## Appendix: Cure shrinkage, expansion and glass transition from the curvature of an overmoulded silicon strip

### Problem

A narrow silicon die strip of thickness $h_s=$ 100 µm, with its length along [100], carries a mould layer of thickness $h_m=$ 200 µm. The mould gels and cures at $T_c=$ 450 K, and the strip is then cooled once. Curvature $\kappa$ is positive when the mould is on the concave side. The following data are made for the exercise and rounded as readings are.

| State | $T$ (K) | $\kappa$ (1/m) |
|---|---|---|
| 1, end of cure | 450 | 1.85 |
| 2, rubbery mould | 420 | 3.66 |
| 3, glassy mould | 370 | 5.95 |
| 4, glassy mould | 300 | 8.51 |

Each curvature has a standard error $\sigma=$ 0.01 1/m, rounding included. Separate tests, also made for the exercise, give the mould's Young modulus as $E_r=$ 1.0 GPa (rubbery) and $E_g=$ 20 GPa (glassy), each with a relative standard error $\rho=$ 5 %. All these errors are independent; the other inputs are treated as error-free.

Find the linear cure shrinkage after gelation $e_c$, the rubbery and glassy linear expansion coefficients $\alpha_r$ and $\alpha_g$, and the glass transition temperature $T_g$, with their standard errors.

### Model

The layers are perfectly bonded, plane sections stay plane, stress is uniaxial, and no external force or moment acts. The response is elastic in increments. The mould modulus is $E_r$ from gelation down to $T_g$ and $E_g$ below it, and stress present at $T_g$ is retained. The expansion coefficients are constant on each branch.

For silicon, $\alpha_s=$ 2.6 ppm/K (compiled value at 293 K, Kaye and Laby Online) is held constant, as are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018). Zero lateral stress gives the modulus along [100],

$$E_s=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},$$

which is 130 GPa.

Let $d\eta$ be the free contraction of the mould minus that of silicon. Measure $z$ from the interface into the mould, and let $de$ be the interface strain relative to freely contracting silicon. The stress increments are $E_s(de-z\,d\kappa)$ in silicon and $E(de-z\,d\kappa+d\eta)$ in the mould. Zero net force and moment require

$$\int_{-h_s}^{h_m}d\sigma\,dz=0,\qquad \int_{-h_s}^{h_m}z\,d\sigma\,dz=0 ,$$

where $d\sigma$ is the stress increment. Eliminating $de$ gives $d\kappa=C(E)\,d\eta$, with

$$C(E)=\frac{6E_sE\,h_sh_m(h_s+h_m)}{D(E)},$$

$$D(E)=E_s^2h_s^4+E^2h_m^4+E_sE\,h_sh_m(4h_s^2+6h_sh_m+4h_m^2).$$

Write $C_r=C(E_r)$ and $C_g=C(E_g)$. Their values are 1850 1/m and 4930 1/m per unit mismatch strain. Summing the increments through cure and cooling gives

$$\kappa(T)=C_r[e_c+(\alpha_r-\alpha_s)(T_c-T)],\qquad T_g\le T\le T_c,$$

$$\kappa(T)=C_r[e_c+(\alpha_r-\alpha_s)(T_c-T_g)]+C_g(\alpha_g-\alpha_s)(T_g-T),\qquad T\le T_g.$$

### Inversion

The curvature gained per kelvin of cooling on each branch is

$$s_r=\frac{\kappa_2-\kappa_1}{T_c-T_2},\qquad s_g=\frac{\kappa_4-\kappa_3}{T_3-T_4},$$

or 0.0603 and 0.0366 1/(m K). Comparison with the history gives

$$e_c=\frac{\kappa_1}{C_r},\qquad \alpha_r=\alpha_s+\frac{s_r}{C_r},\qquad \alpha_g=\alpha_s+\frac{s_g}{C_g}.$$

Curvature is continuous at $T_g$, so $\kappa_1+s_r(T_c-T_g)=\kappa_3+s_g(T_3-T_g)$. For $s_r\ne s_g$,

$$T_g=\frac{\kappa_1-\kappa_3+s_rT_c-s_gT_3}{s_r-s_g}.$$

This temperature lies between $T_3$ and $T_2$, in agreement with the stated branches. Its formula does not contain the moduli.

Curvature $\kappa$ is plotted against temperature for the strip with $h_s=$ 100 µm and $h_m=$ 200 µm, with the line through each pair of readings extended beyond its own branch. The rubbery line is the steeper one, and the two cross at $T_g=$ 400.6 K, where the cooling path passes from one to the other.

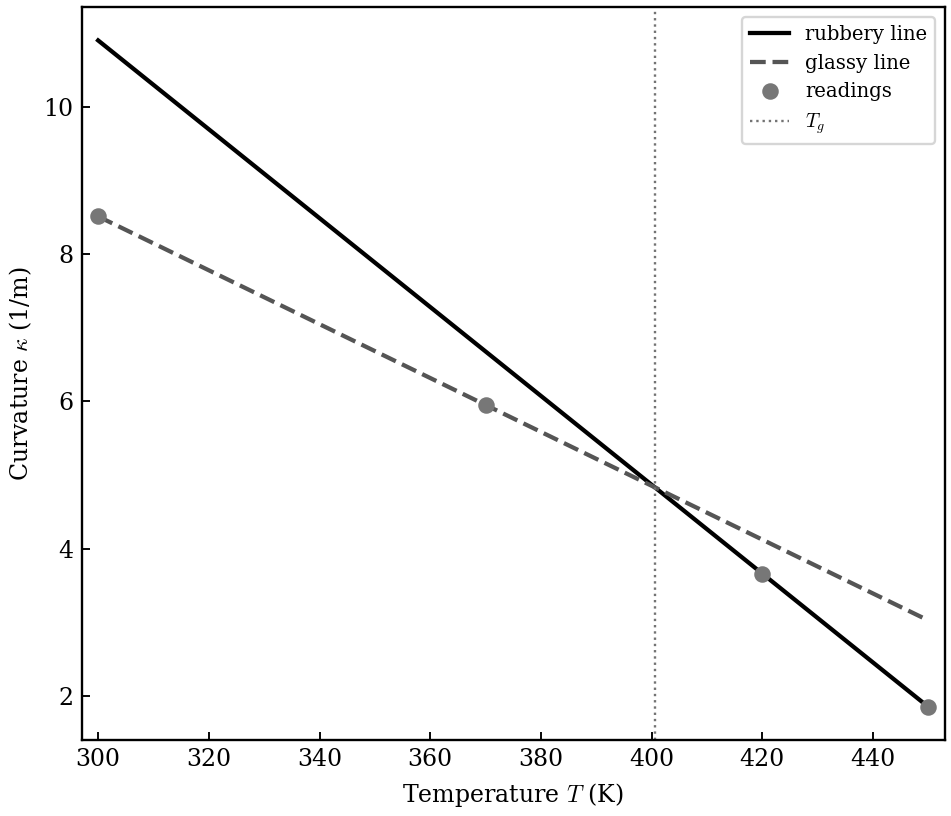

### Errors

To first order, a relative modulus error changes $\ln C$ by that error times

$$g(E)=\frac{d\ln C}{d\ln E}=\frac{E_s^2h_s^4-E^2h_m^4}{D(E)}.$$

With $g_r=g(E_r)$ and $g_g=g(E_g)$, the relative variances of $e_c$, $\alpha_r-\alpha_s$ and $\alpha_g-\alpha_s$ are

$$v_c=\frac{\sigma^2}{\kappa_1^2}+g_r^2\rho^2,\qquad v_r=\frac{2\sigma^2}{(\kappa_2-\kappa_1)^2}+g_r^2\rho^2,\qquad v_g=\frac{2\sigma^2}{(\kappa_4-\kappa_3)^2}+g_g^2\rho^2 .$$

For $T_g$, set $u=(T_c-T_g)/(T_c-T_2)$ and $w=(T_3-T_g)/(T_3-T_4)$. At fixed temperature the two lines shift by $(1-u)\delta\kappa_1+u\,\delta\kappa_2$ and $(1-w)\delta\kappa_3+w\,\delta\kappa_4$. Their intersection moves by the difference of these shifts divided by $s_r-s_g$, hence

$$\sigma_{T_g}=\frac{\sigma\sqrt{(1-u)^2+u^2+(1-w)^2+w^2}}{|s_r-s_g|}.$$

The errors of $e_c$ and $\alpha_r$ share $\kappa_1$ and $E_r$. Their correlation coefficient is

$$r=\frac{g_r^2\rho^2-\sigma^2/[\kappa_1(\kappa_2-\kappa_1)]}{\sqrt{v_cv_r}},$$

which equals 0.94.

### Answer

| Parameter | Value | Standard error |
|---|---|---|
| $e_c$ (%) | 0.0998 | 0.0034 |
| $\alpha_r$ (ppm/K) | 35.1 | 1.1 |
| $\alpha_g$ (ppm/K) | 10.01 | 0.05 |
| $T_g$ (K) | 400.6 | 1.0 |

The modulus term is the larger part of $v_c$ and $v_r$, while the curvature term is the larger part of $v_g$.